O-atom loss from the end-point rise in a resist strip

Starting point

A blanket resist film covers the front face of a 300 mm wafer. O atoms from an upstream source strip it, and beneath it lies a stop layer that consumes no O atoms. When the resist clears, one sink for O atoms disappears and the O emission rises. The size of this rise, together with one relaxation time, gives the reaction probability of O atoms on the resist.

The tool is a model system. A separate monitor discharge of constant power excites the emission, so stepping the upstream source leaves the excitation unchanged. The readings below were made for this exercise and rounded as data are. Each ± is one standard error and includes rounding. Errors of different readings are independent.

Data

Emission before clearing: S₁ = 412 ± 2 signal units
Emission after clearing: S₂ = 560 ± 2 signal units
Relaxation time before clearing: τ₁ = 36 ± 1 ms
Relaxation time after clearing: τ₂ = 50 ± 1 ms
Reactor volume: V = 0.020 ± 0.0003 m³
Gas temperature: T = 500 ± 15 K
Mass of an O atom: m = 15.999 amu

S₁ and S₂ are steady plateaus at the same source setting, with the background subtracted. For each relaxation time the source output is lowered in one step, and an exponential is fitted to the approach to the new plateau. The wafer diameter is taken as free of error.

Problem

(a) Find the O-atom loss rate L₀ of the reactor without the resist.
(b) Find the reaction probability γ on the resist, with its standard error.
(c) Use τ₁, which (a) and (b) do not need, to test the model.
(d) Find the smallest resist area whose clearing this monitor can detect.

1. The balance

Premises: the O density n is uniform up to the film surface, every loss is first order in n, and the source supplies G atoms per volume and time. L₀ collects pumping and all losses away from the resist. Clearing changes neither G nor L₀. The signal is S = c n with a constant c.

The resist removes k_s n atoms per area and time, where k_s is a velocity. With resist area A,

dn/dt = G − (L₀ + w) n,  w = k_s A/V.

Here w is the film loss rate. Setting dn/dt = 0 gives the two plateaus:

before clearing: n₁ = G/(L₀ + w)
after clearing: n₂ = G/L₀

Define the rise r relative to the plateau before clearing. Then

r = (S₂ − S₁)/S₁ = n₂/n₁ − 1 = w/L₀ = k_s A/(V L₀).

Both c and G cancel. The speed at which the film clears does not enter either, because both readings are steady plateaus.

The rise alone cannot give k_s: multiplying w and L₀ by a common factor leaves r unchanged. A time measurement removes this freedom. After a source step, with total loss rate L and new plateau G/L, the balance has the solution

n(t) = G/L + [n(0) − G/L] exp(−L t).

The relaxation time is therefore 1/L, which means

1/τ₁ = L₀ + w,  1/τ₂ = L₀.

2. From surface loss to reaction probability

Let γ be the probability that an O atom striking the resist is consumed. Take the atoms moving toward the surface as one half of a Maxwell distribution at temperature T. Take the atoms that return as the other half at the same T, with a smaller density. The mean speed is v = √(8 k_B T/(π m)).

If the incoming half has density n₊, its flux is J = n₊ v/2. The returning flux is (1 − γ) J, so the returning density is (1 − γ) n₊. The density at the surface is the sum,

n = n₊ + (1 − γ) n₊ = (2 − γ) n₊.

The consumed flux is γ J = γ n₊ v/2. Dividing it by n gives

k_s = γ v/[2(2 − γ)].

As γ tends to 0 this becomes k_s = γ v/4. Solving the full relation for γ, with x = k_s/v,

γ = 4x/(1 + 2x).

3. Inversion

The data give the parameters in this order:

L₀ = 1/τ₂
w = r/τ₂
k_s = r V/(A τ₂)
γ = 4x/(1 + 2x),  x = k_s/v

The film area is A = π(diameter)²/4 = 707 cm². The results are:

Rise: r = 35.9 %
Reactor loss rate: L₀ = 20.0 s⁻¹
Film loss rate: w = 7.18 s⁻¹
Surface loss velocity: k_s = 2.03 m/s
Mean speed: v = 813 m/s
Reaction probability: γ = 0.995 %

The small-γ form γ = 4k_s/v would give 1.000 %. The shift is smaller than the standard error derived next.

4. How data errors carry through

Errors are propagated to first order. Write σ_S for the standard error of either plateau and σ_τ, σ_V, σ_T for those of the other readings.

Start with the rise. From r = S₂/S₁ − 1,

dr = (S₂/S₁)(dS₂/S₂ − dS₁/S₁).

Dividing by r = (S₂ − S₁)/S₁ and adding independent errors in squares,

σ_r/r = [S₂/(S₂ − S₁)] √[(σ_S/S₁)² + (σ_S/S₂)²].

The bracket in front equals (1 + r)/r. It multiplies the relative plateau errors by 3.78 here, and it grows without bound as r tends to 0.

Next, x is proportional to r V/(τ₂ √T), so

(σ_x/x)² = (σ_r/r)² + (σ_τ/τ₂)² + (σ_V/V)² + (σ_T/2T)².

The last step is γ = 4x/(1 + 2x). Differentiating,

dγ/γ = (dx/x)/(1 + 2x) = (1 − γ/2) dx/x.

The relative standard error of γ is therefore (1 − γ/2) σ_x/x. The contributions to σ_x/x are:

Emission plateaus: 2.28 %
Relaxation time τ₂: 2.00 %
Volume: 1.50 %
Temperature: 1.50 %
Sum in squares: 3.70 %

The plateaus contribute most. The inferred parameters, with standard errors, are

L₀ = 20.0 ± 0.4 s⁻¹
γ = (0.995 ± 0.037) %

A background left in both plateaus acts differently, because it is a shared error. If each reading contains an extra offset b, the difference S₂ − S₁ is unaffected and the denominator is too large by b. The inferred rise is then the true rise times 1 − b/S₁, where S₁ is the reading with the offset. An offset of 2 signal units lowers r by 0.49 %. An independent error of the same size in S₁ alone changes r by 1.84 % to first order. The factor (1 + r)/r is absent for the shared offset.

5. The test with τ₁

Suppose the product c G changed by a factor β at clearing, through a drift of the source or of the monitor. The plateau ratio would become

S₂/S₁ = β (L₀ + w)/L₀ = β τ₂/τ₁.

Hence β = S₂ τ₁/(S₁ τ₂), and the model of section 1 requires β = 1. Since β is a product of powers ±1 of four independent readings, its relative variance is the sum of their four relative variances. The data give

β = 0.979 ± 0.034.

The deviation from 1 is smaller than one standard error, so the readings are consistent with an unchanged source and monitor.

The two times also give the film loss rate without any emission plateau:

w = 1/τ₁ − 1/τ₂ = 7.78 ± 0.87 s⁻¹.

Its standard error follows from d(1/τ) = −dτ/τ². The route through the rise gives w = 7.18 ± 0.22 s⁻¹, with the smaller error for these data. The time route is independent of β, while the rise route assumes β = 1.

6. What a reactive stop layer would change

Let the stop layer consume O atoms with a surface loss velocity k_p instead of zero. The total loss rate after clearing is then L₀ + k_p A/V, and this is what 1/τ₂ measures. The rise becomes

r = (k_s − k_p)(A/V) τ₂.

The quantity r V/(A τ₂) now equals k_s − k_p. An overlooked k_p thus lowers the inferred loss velocity by k_p. The test in section 5 does not reveal it: with constant c G, the plateau ratio still equals τ₂/τ₁, and β remains 1. Inertness of the stop layer is therefore a premise of the value found for γ.

7. Smallest detectable resist area

Now let resist cover a fraction f of the wafer face, with the inert stop layer exposed on the rest. The source setting, L₀ and k_s stay the same. The film loss rate is f w, so the relative rise is

r(f) = f w/L₀ = f r.

It is linear in the open resist area. The plateau after clearing is still S₂, but the plateau before clearing is S₂/(1 + f r). The step in signal units is

ΔS = S₂ f r/(1 + f r),

which bends below a straight line as f grows. The linear law therefore belongs to the rise divided by the signal before clearing.

Call a step detectable when it reaches 3 standard errors of the difference of two plateaus. Each plateau has error σ_S, so the condition is ΔS ≥ 3√2 σ_S. With d = 3√2 σ_S/S₂, equality gives f r/(1 + f r) = d, and thus

f_min = d/[r(1 − d)].

For this monitor f_min = 4.3 % of the wafer face, or 30.3 cm² of resist. The relative rise at that area is 1.54 %.

The full step ΔS is compared with the straight line S₂ f r as the covered fraction f varies, with S₂ = 560 signal units and r = 35.9 % held fixed. The two nearly coincide at f_min, where the full step reaches the detection limit of 3√2 σ_S. For a fully covered wafer the step is 148 signal units, while the straight line would give 201.

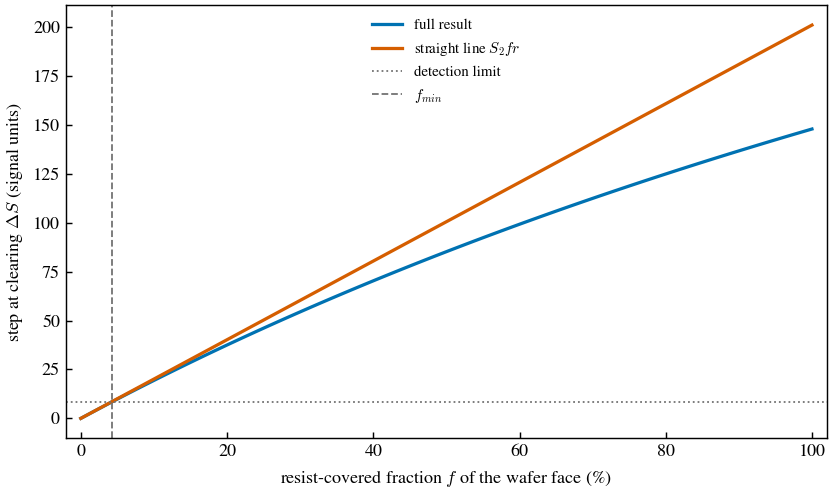

Since r = w/L₀, f_min is proportional to L₀ at fixed w, S₂ and σ_S. Halving the reactor's other losses, with the source adjusted to keep S₂, halves the smallest detectable area.

Answers

(a) L₀ = 20.0 ± 0.4 s⁻¹
(b) γ = (0.995 ± 0.037) %
(c) β = 0.979 ± 0.034, consistent with 1
(d) 30.3 cm² of resist, by the criterion of 3 standard errors